# Distance to instability of a linear two-port: solution key

**Conventions for all problems.** The two-port is linear and is described at one real frequency, with time factor $e^{j\omega t}$. Its scattering matrix refers to a real positive resistance $Z_0$ at both ports:

$$b_1=S_{11}a_1+S_{12}a_2,\qquad b_2=S_{21}a_1+S_{22}a_2 .$$

The incident waves are $a_i=(V_i+Z_0I_i)/(2\sqrt{Z_0})$ and the emergent waves are $b_i=(V_i-Z_0I_i)/(2\sqrt{Z_0})$, with $I_i$ flowing into port $i$. A load $\Gamma_L$ at port 2 imposes $a_2=\Gamma_Lb_2$, and a source termination $\Gamma_S$ at port 1 is defined likewise. A termination is passive if its reflection coefficient has magnitude at most 1. An asterisk denotes the complex conjugate. It is assumed that $S_{12}S_{21}\neq0$.

*Port unconditional stability* means that $|\Gamma_{in}|<1$ for every passive load and $|\Gamma_{out}|<1$ for every passive source termination. This is a statement about port reflections at the chosen frequency. The abbreviations are

$$D=S_{11}S_{22}-S_{12}S_{21},\quad A=1-|S_{11}|^2,\quad B=S_{22}-DS_{11}^*,$$
$$E=|S_{22}|^2-|D|^2,\quad p=|S_{12}S_{21}|>0 .$$

## Problem 1. The stability function of the load

Find $\Gamma_{in}$ and write the condition $|\Gamma_{in}|<1$ as the positivity of a real quadratic function of $\Gamma_L$.

**Solution.** Inserting $a_2=\Gamma_Lb_2$ in the second wave equation gives $b_2=S_{21}a_1/(1-S_{22}\Gamma_L)$. The first equation then yields

$$\Gamma_{in}=\frac{b_1}{a_1}=S_{11}+\frac{S_{12}S_{21}\Gamma_L}{1-S_{22}\Gamma_L}=\frac{S_{11}-D\Gamma_L}{1-S_{22}\Gamma_L}.$$

Numerator and denominator cannot vanish together: $S_{22}\Gamma_L=1$ and $S_{11}=D\Gamma_L$ would give $S_{11}S_{22}=D$, hence $S_{12}S_{21}=0$. A zero of the denominator alone makes $|\Gamma_{in}|$ infinite and is counted as unstable. Thus $|\Gamma_{in}|<1$ is equivalent to $F(\Gamma_L)>0$ with

$$F(\Gamma_L)=|1-S_{22}\Gamma_L|^2-|S_{11}-D\Gamma_L|^2 .$$

Expanding both squares and collecting powers of $\Gamma_L$ gives

$$F(\Gamma_L)=A-2\,\mathrm{Re}(B\Gamma_L)+E|\Gamma_L|^2 .$$

The *unstable load region* is the set $F\le0$ in the whole complex $\Gamma_L$ plane. It includes its boundary, where $|\Gamma_{in}|=1$.

## Problem 2. An identity between the coefficients

Show that $|B|^2=p^2+AE$.

**Solution.** Expansion of $|B|^2$ gives

$$|B|^2=|S_{22}|^2+|D|^2|S_{11}|^2-2\,\mathrm{Re}(DS_{11}^*S_{22}^*).$$

Since $S_{12}S_{21}=S_{11}S_{22}-D$,

$$p^2=|S_{11}|^2|S_{22}|^2+|D|^2-2\,\mathrm{Re}(DS_{11}^*S_{22}^*).$$

The mixed terms cancel in the difference:

$$|B|^2-p^2=(1-|S_{11}|^2)(|S_{22}|^2-|D|^2)=AE .$$

## Problem 3. The boundary in the Smith chart

For $E\neq0$, find the curve $F=0$ and decide which side of it is unstable.

**Solution.** Completing the square and using Problem 2 gives

$$F=E\left|\Gamma_L-\frac{B^*}{E}\right|^2+A-\frac{|B|^2}{E}
=E\left(|\Gamma_L-C|^2-\rho^2\right),$$

$$C=\frac{B^*}{E},\qquad \rho=\frac{p}{|E|}.$$

The boundary is a circle with centre $C$ and radius $\rho$. For $E>0$ the unstable region is the closed disc inside it. For $E<0$ the unstable region is the circle together with everything outside it.

## Problem 4. The least distance

Let $|S_{11}|<1$. Find the smallest $|\Gamma_L|$ in the unstable load region, without dividing the work into cases by the sign of $E$.

**Solution.** At fixed $|\Gamma_L|=r$, the phase enters $F$ through $-2\,\mathrm{Re}(B\Gamma_L)$ alone. The least value of this term is $-2|B|r$, so the least value of $F$ on the circle of radius $r$ is

$$g(r)=A-2|B|r+Er^2 .$$

The circle of radius $r$ meets the unstable region if and only if $g(r)\le0$. Multiplying by $A$ and replacing $AE$ by $|B|^2-p^2$ gives the factorisation

$$A\,g(r)=\left[A-(|B|+p)r\right]\left[A-(|B|-p)r\right].$$

Here $A>0$. Define

$$\boxed{\mu=\frac{A}{|B|+p}=\frac{1-|S_{11}|^2}{|S_{22}-DS_{11}^*|+|S_{12}S_{21}|}}$$

For $0\le r<\mu$ the first bracket is positive. The second bracket is at least as large as the first, because $|B|-p<|B|+p$. Hence $g(r)>0$, and no unstable load lies closer to the centre than $\mu$. At $r=\mu$ the first bracket vanishes, so $g(\mu)=0$ and an unstable load is reached. Therefore $\mu$ is the least distance from the Smith chart centre to the unstable load region.

If $B\neq0$, the nearest point has the phase that makes $B\Gamma_L$ real and positive:

$$\Gamma_0=\mu\,\frac{B^*}{|B|}.$$

If $B=0$, every point with $|\Gamma_L|=\mu$ is nearest.

The distance interpretation uses $|S_{11}|<1$. For $|S_{11}|\ge1$ the centre itself is unstable and its distance to the unstable region is zero, while the formula gives $\mu\le0$.

## Problem 5. One number for both ports

Prove that $\mu>1$ is necessary and sufficient for port unconditional stability.

**Solution.** *Port 1.* If $\mu>1$, then $A>0$, since the denominator of $\mu$ is positive. By Problem 4 the unstable region has no point in $|\Gamma_L|\le1$, so $|\Gamma_{in}|<1$ for every passive load. Conversely, if $|\Gamma_{in}|<1$ for every passive load, the choice $\Gamma_L=0$ gives $A>0$. Problem 4 then places the nearest unstable load at distance $\mu$, which must exceed 1.

*Port 2.* Consider the function of both terminations

$$\Delta(\Gamma_S,\Gamma_L)=1-S_{11}\Gamma_S-S_{22}\Gamma_L+D\Gamma_S\Gamma_L .$$

It can be grouped in two ways:

$$\Delta=(1-S_{22}\Gamma_L)-\Gamma_S(S_{11}-D\Gamma_L)=(1-S_{11}\Gamma_S)-\Gamma_L(S_{22}-D\Gamma_S).$$

Suppose that $|\Gamma_{in}|<1$ for every passive load. Then $|S_{11}-D\Gamma_L|<|1-S_{22}\Gamma_L|$, and the first grouping shows that $\Delta\neq0$ for all passive pairs.

Suppose instead that some passive load gives $|S_{11}-D\Gamma_L|\ge|1-S_{22}\Gamma_L|$. By Problem 1 the left side is then nonzero. The choice $\Gamma_S=(1-S_{22}\Gamma_L)/(S_{11}-D\Gamma_L)$ is passive and makes $\Delta=0$.

So stability of port 1 for all passive loads is equivalent to the absence of zeros of $\Delta$ for passive pairs. The second grouping gives the same equivalence for port 2, with $\Gamma_{out}=(S_{22}-D\Gamma_S)/(1-S_{11}\Gamma_S)$. The two port conditions are therefore equivalent to each other, and $\mu>1$ secures both.

Exchanging the port labels gives the factor for the source plane,

$$\mu_S=\frac{1-|S_{22}|^2}{|S_{11}-DS_{22}^*|+|S_{12}S_{21}|}.$$

The statements $\mu>1$ and $\mu_S>1$ are equivalent. Their values are distances in different planes and need not agree.

## Problem 6. Buying distance with loss

A matched reciprocal attenuator with $s_{11}=s_{22}=0$ and $s_{12}=s_{21}=t$, $0<t<1$, is inserted between port 2 and the load. Let $0<\mu<1$ without it. Find the new factor and the attenuation that gives port unconditional stability.

**Solution.** A load $\Gamma'$ behind the attenuator appears at port 2 as $\Gamma_L=t^2\Gamma'$. Distances in the $\Gamma'$ plane are therefore those of the $\Gamma_L$ plane divided by $t^2$:

$$\mu'=\frac{\mu}{t^2}.$$

The same follows from the formula for $\mu$. The attenuator multiplies $S_{12}$ and $S_{21}$ by $t$ and $S_{22}$ by $t^2$, so $D$, $B$ and $p$ acquire the factor $t^2$, while $A$ is unchanged.

The attenuation is $L=-10\log_{10}t^2$ in dB. The condition $\mu'>1$ becomes

$$L>L_c=-10\log_{10}\mu .$$

At $L=L_c$ the source-plane factor also equals 1. It exceeds 1 for every larger $L$ and, by Problem 5, cannot exceed 1 at $L_c$. It is continuous in $t$ because its denominator is positive, so it equals 1 there.

## Problem 7. Scattering parameters of a common-base stage

Model a common-base transistor by an emitter resistance $R_e$, a base impedance $Z_b$ to the common terminal, and a collector capacitance $C_c$ between the collector and the internal base node. A source in parallel with $C_c$ drives $\alpha I_1$ from the internal base node to the collector node. Port 1 is the emitter and port 2 the collector. Find the impedance and scattering matrices.

**Solution.** Let $Z_c=1/(j\omega C_c)$. The current through $Z_b$ is $I_1+I_2$. Current balance at the collector node gives the current $I_2+\alpha I_1$ through $Z_c$. Hence

$$V_1=R_eI_1+Z_b(I_1+I_2),\qquad V_2=Z_b(I_1+I_2)+Z_c(I_2+\alpha I_1).$$

With impedances normalised to $Z_0$ and written in lower case,

$$z_{11}=r_e+z_b,\quad z_{12}=z_b,\quad z_{21}=z_b+\alpha z_c,\quad z_{22}=z_b+z_c .$$

The wave definitions give $S=(z-1)(z+1)^{-1}$, where 1 stands for the unit matrix. With $n=(z_{11}+1)(z_{22}+1)-z_{12}z_{21}$,

$$S_{11}=\frac{(z_{11}-1)(z_{22}+1)-z_{12}z_{21}}{n},\qquad S_{12}=\frac{2z_{12}}{n},$$
$$S_{21}=\frac{2z_{21}}{n},\qquad S_{22}=\frac{(z_{11}+1)(z_{22}-1)-z_{12}z_{21}}{n}.$$

The base impedance is the shared branch that produces $z_{12}$ and hence the reverse transmission $S_{12}$.

## Problem 8. InP HBT common-base stage at 250 GHz

Apply the results to a model of an InP heterojunction bipolar transistor (HBT) in common-base connection, with $Z_0$ = 50 Ω. All element values are assumed:

- emitter resistance $R_e$ = 5 Ω
- base resistance 20 Ω in series with a base-lead reactance of 5 Ω at the operating frequency
- collector capacitance $C_c$ = 4 fF
- current transfer $\alpha=\alpha_0e^{-j\omega\tau}$ with $\alpha_0$ = 0.97 and $\tau$ = 0.2 ps

Find (a) the scattering parameters, (b) $\mu$ and the nearest unstable load, (c) the permitted load mismatch, and (d) the effect of a matched output attenuator of 3 dB.

**Solution.** (a) The formulas of Problem 7 give

| Parameter | Real part | Imaginary part | Magnitude |
|---|---|---|---|
| $S_{11}$ | −0.643 | 0.320 | 0.719 |
| $S_{12}$ | 0.0745 | 0.190 | 0.204 |
| $S_{21}$ | 0.984 | −1.04 | 1.43 |
| $S_{22}$ | 0.610 | −0.633 | 0.879 |

Both $|S_{11}|$ and $|S_{22}|$ are below 1, so each port is stable when the other is terminated in $Z_0$.

(b) The coefficients are $A$ = 0.483, $|B|$ = 0.489 and $p$ = 0.291. Therefore

$\mu$ = 0.620.

Since $\mu<1$, the stage is not port unconditionally stable. Here $E$ = 0.318 is positive, so the unstable loads fill a disc. Its centre lies at distance 1.54 from the chart centre and its radius is 0.916. The difference of these two lengths is $\mu$.

The nearest unstable load $\Gamma_0$ has real part 0.198 and imaginary part 0.587. From $Z_L=Z_0(1+\Gamma_0)/(1-\Gamma_0)$ its resistance is 31.2 Ω and its reactance is 59.5 Ω. The reactance is positive, so this load is inductive. Inserting $\Gamma_0$ in the formula for $\Gamma_{in}$ returns magnitude 1.

Continuing along the same ray to the rim of the chart gives a lossless load with reactance 69.7 Ω. There $|\Gamma_{in}|$ = 1.40, which exceeds 1: a passive termination makes the input return more power than it receives.

(c) The standing-wave ratio of a load is $s=(1+|\Gamma_L|)/(1-|\Gamma_L|)$, which increases with $|\Gamma_L|$. Loads of any phase keep $|\Gamma_{in}|<1$ if

$$s<\frac{1+\mu}{1-\mu},$$

which is 4.26 for this model.

(d) The required attenuation must exceed $L_c$ = 2.08 dB. The attenuator of 3 dB meets this condition and raises the load-plane factor to

$\mu'=\mu/t^2$ = 1.24.

The source-plane factor rises from 0.375 to 1.10. Both factors now exceed 1, in agreement with Problem 5. The model stage with its attenuator is port unconditionally stable at 250 GHz, and the nearest unstable load lies outside the Smith chart's unit circle by 0.237.

The load-plane and source-plane factors are plotted against the attenuation $L$ of the matched output attenuator, with the transistor model held fixed at 250 GHz. The two curves rise at different rates, yet both reach 1 at the same attenuation, $L_c$ = 2.08 dB. Below it both factors are less than 1, and above it both exceed 1.

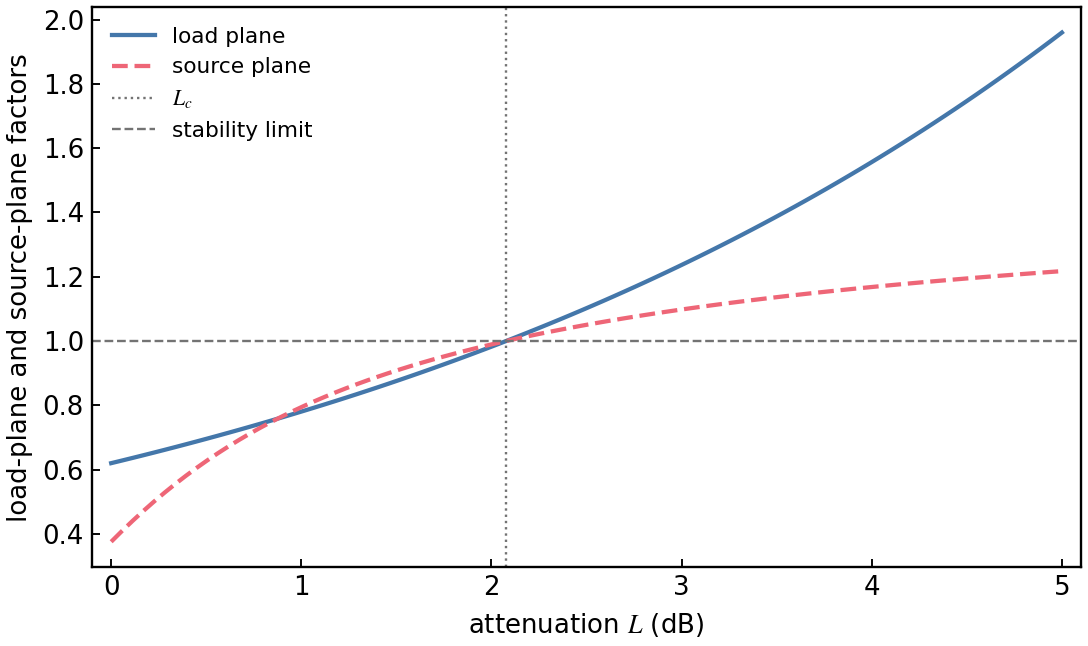

